## Problem

A lamella of thickness $t$ = 50 nm is modelled as a continuous magnet whose unit vector $\mathbf m(x,y)$ is uniform through the depth. Its exchange energy density is

$$A(\nabla\mathbf m)^2=A\left(|\partial_x\mathbf m|^2+|\partial_y\mathbf m|^2\right),$$

with an assumed stiffness $A$ = 8 × 10⁻¹² J/m. The model takes the lattice constant of FeGe, $a$ = 4.6995 Å (295 K, compiled value, Wilhelm 2007). The energies below belong to this model.

The charge of a texture is

$$Q=\frac1{4\pi}\int q\,dx\,dy,\qquad q=\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m).$$

Textures are continuous, piecewise continuously differentiable and of finite exchange energy. The plane is infinite, and $\mathbf m\to+\hat{\mathbf z}$ far away.

Two tubes are compared, each alone in the plane. In polar coordinates $(r,\varphi)$ both have

$$\mathbf m=(\sin\theta\cos\Phi,\ \sin\theta\sin\Phi,\ \cos\theta),\qquad \Phi=\varphi+\frac{\pi}{2},$$

and both have $m_z=0$ at $r=R$, with $R$ = 20 nm:

- Tube 1: $\tan(\theta/2)=R/r$.
- Tube 2: $\theta=\pi\left(1-\dfrac{r}{2R}\right)$ for $r<2R$, and $\theta=0$ beyond.

(a) Derive the lower bound on the exchange energy and evaluate it for $|Q|=1$.

(b) Find the exchange energy of each tube.

(c) How much exchange energy of tube 1 lies within a centred circle of radius $w$ = 100 nm, and does it violate the bound?

(d) Through what angle can $\mathbf m$ turn, at most, over one lattice constant in tube 1?

## Solution

### (a) The bound

**Where the square comes from.** Let $\sigma=\pm1$ and define

$$\mathbf D_\sigma=\partial_x\mathbf m+\sigma\,\mathbf m\times\partial_y\mathbf m.$$

Differentiating $\mathbf m\cdot\mathbf m=1$ gives $\mathbf m\perp\partial_y\mathbf m$, so $|\mathbf m\times\partial_y\mathbf m|=|\partial_y\mathbf m|$. The cross term follows from a cyclic permutation:

$$\partial_x\mathbf m\cdot(\mathbf m\times\partial_y\mathbf m)=\mathbf m\cdot(\partial_y\mathbf m\times\partial_x\mathbf m)=-q.$$

Hence, at every point where the derivatives exist,

$$|\nabla\mathbf m|^2=2\sigma q+|\mathbf D_\sigma|^2 .$$

**Why the modulus of $Q$ appears.** Integration over the plane and the thickness gives

$$E=8\pi A t\,\sigma Q+At\int|\mathbf D_\sigma|^2\,dx\,dy .$$

This holds for both signs. Taking $\sigma=\operatorname{sgn}Q$ (either sign if $Q=0$) and dropping the non-negative integral gives

$$\boxed{E\ge 8\pi A t\,|Q|}$$

**When equality holds.** The dropped integral vanishes if and only if $\mathbf D_\sigma=0$ wherever the derivatives are continuous, that is

$$\partial_x\mathbf m=-\sigma\,\mathbf m\times\partial_y\mathbf m .$$

Call this self-dual for $\sigma=+1$ and anti-self-dual for $\sigma=-1$. The companion equation for $\partial_y\mathbf m$ is no extra condition. Applying $\mathbf m\times$ to both sides and using $\mathbf m\times(\mathbf m\times\partial_y\mathbf m)=-\partial_y\mathbf m$ gives $\partial_y\mathbf m=\sigma\,\mathbf m\times\partial_x\mathbf m$.

**Which $A$ is meant.** If the density is written $\tfrac{A'}{2}(\nabla\mathbf m)^2$, then $A=A'/2$, and the same bound reads $4\pi A't|Q|$.

**Units and value.** The in-plane integral of $|\nabla\mathbf m|^2$ is dimensionless, so $At$ carries the energy: (J/m) · m = J. For $|Q|=1$,

$$E_{\min}=8\pi At,$$

which is 8π × (8 × 10⁻¹² J/m) × (5.00 × 10⁻⁸ m) = 1.01 × 10⁻¹⁷ J, or 62.7 eV.

### (b) The two tubes

**The charge is negative.** In the angles, $q=\sin\theta\,(\partial_x\theta\,\partial_y\Phi-\partial_y\theta\,\partial_x\Phi)$. With $\theta=\theta(r)$ and $\partial_\varphi\Phi=1$ this becomes $q=\theta'\sin\theta/r$, so

$$Q=\frac12\int_0^\infty\theta'\sin\theta\,dr=\frac12\left[\cos\theta(0)-\cos\theta(\infty)\right]=-1 .$$

Both tubes have $\theta(0)=\pi$ and $\theta(\infty)=0$. The relevant sign is therefore $\sigma=-1$.

**The offset $\pi/2$ costs no exchange energy.** It rotates every $\mathbf m$ by the same angle about $\hat{\mathbf z}$. Such a rotation preserves scalar and triple products, hence $|\nabla\mathbf m|^2$ and $q$.

**The energy as a radial integral.** Since $|\nabla\mathbf m|^2=\theta'^2+\sin^2\theta/r^2$,

$$E=2\pi At\int_0^\infty\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)r\,dr .$$

Subtracting $2\sigma q=-2\theta'\sin\theta/r$ leaves the square

$$|\mathbf D_{-1}|^2=\left(\theta'+\frac{\sin\theta}{r}\right)^2 .$$

**Tube 1 reaches the bound.** Equality requires $\theta'=-\sin\theta/r$. Separation gives $d\theta/\sin\theta=-dr/r$, so $\ln\tan(\theta/2)=-\ln r+\text{const}$. This is $\tan(\theta/2)=R/r$, the profile of tube 1. Its energy is $E_1=8\pi At$ = 62.7 eV. The radius $R$ is an integration constant and drops out of the energy.

**Tube 2 pays for its straight profile.** Put $u=r/(2R)$. Then $\theta=\pi(1-u)$, and $R$ drops out again:

$$E_2=2\pi At\left[\frac{\pi^2}{2}+S\right],\qquad S=\int_0^1\frac{\sin^2\pi u}{u}\,du .$$

With $\sin^2\pi u=\tfrac12(1-\cos2\pi u)$ and $s=2\pi u$,

$$S=\frac12\int_0^{2\pi}\frac{1-\cos s}{s}\,ds=\frac12\left[\gamma_E+\ln2\pi-\mathrm{Ci}(2\pi)\right],$$

where $\gamma_E$ is Euler's constant and Ci the cosine integral. The value is $S$ = 1.219. Thus $E_2$ = 1.55 × 10⁻¹⁷ J = 96.5 eV, which is 1.538 times the bound.

**The excess is the square that was dropped.** For tube 2,

$$At\int|\mathbf D_{-1}|^2dx\,dy=2\pi At\int_0^1\left(-\pi+\frac{\sin\pi u}{u}\right)^2u\,du=2\pi At\left[\frac{\pi^2}{2}-4+S\right].$$

This equals $E_2-8\pi At$ = 33.8 eV.

### (c) A finite window

**Less energy comes with less charge.** For tube 1, $\cos\theta=(r^2-R^2)/(r^2+R^2)$. The charge inside the circle is

$$Q_w=\frac12\left[-1-\cos\theta(w)\right]=-\frac{w^2}{w^2+R^2},$$

which is −0.9615. Since $|\nabla\mathbf m|^2=2|q|$ at each point of tube 1, the enclosed energy is

$$E_w=8\pi At\,|Q_w|,$$

or 60.3 eV. This is less than $8\pi At$, yet it violates nothing. The pointwise identity can be integrated over any window, and the bound there contains the charge of that window, which need not be an integer. Tube 1 meets this local bound with equality.

As the circle grows, the enclosed energy of tube 1 approaches $8\pi At$ from below, while that of tube 2 rises past this value and stays constant from $w=2R$ on. The curves give the exchange energy within a centred circle of radius $w$, with $R$ = 20 nm, $t$ = 50 nm and $A$ = 8 × 10⁻¹² J/m held fixed; the horizontal line is the bound for the whole plane at $|Q|=1$.

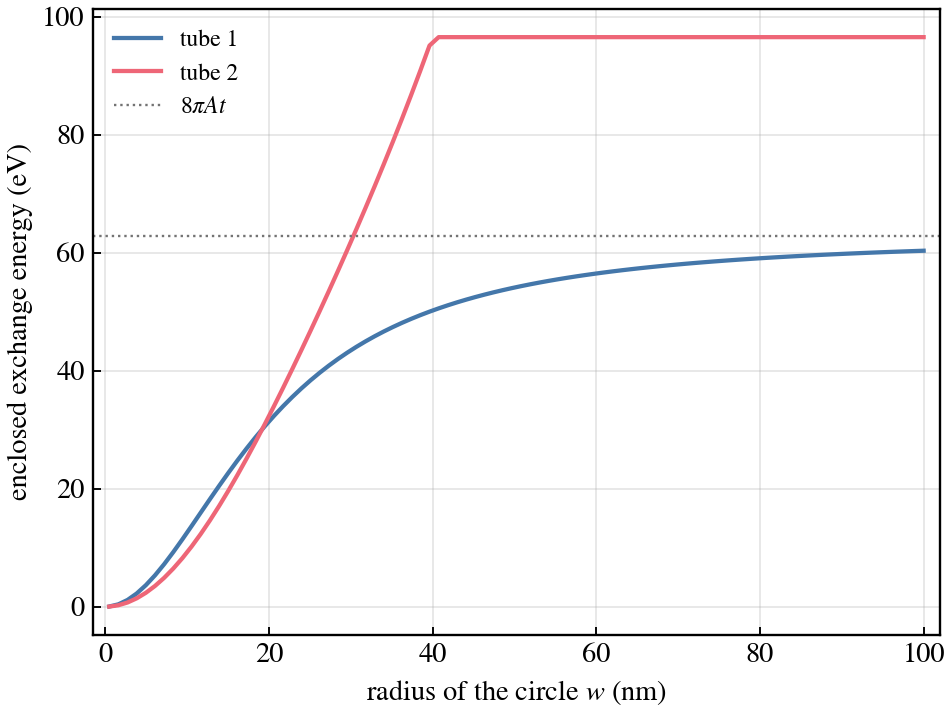

### (d) The lattice scale

**The steepest place is the centre.** In tube 1 the radial and azimuthal derivatives of $\mathbf m$ are perpendicular and have the same length,

$$|\theta'|=\frac{\sin\theta}{r}=\frac{2R}{r^2+R^2}\le\frac2R .$$

The rate of turning is therefore the same in every in-plane direction. Over one lattice constant the turn is at most

$$\delta=\frac{2a}{R},$$

which is 0.0470 rad, or 2.69°.

**What this says about a squared gradient.** Consider a model bond whose cost is proportional to $1-\cos\delta$. Because $1-\cos\delta\ge\delta^2/2-\delta^4/24$, replacing the cost by $\delta^2/2$ overstates it by at most the fraction $\delta^2/12$ of $\delta^2/2$. At the largest turn this limit is 1.8 × 10⁻⁴. It grows as $1/R^2$ when the tube shrinks, although the continuum energy $8\pi At$ stays the same.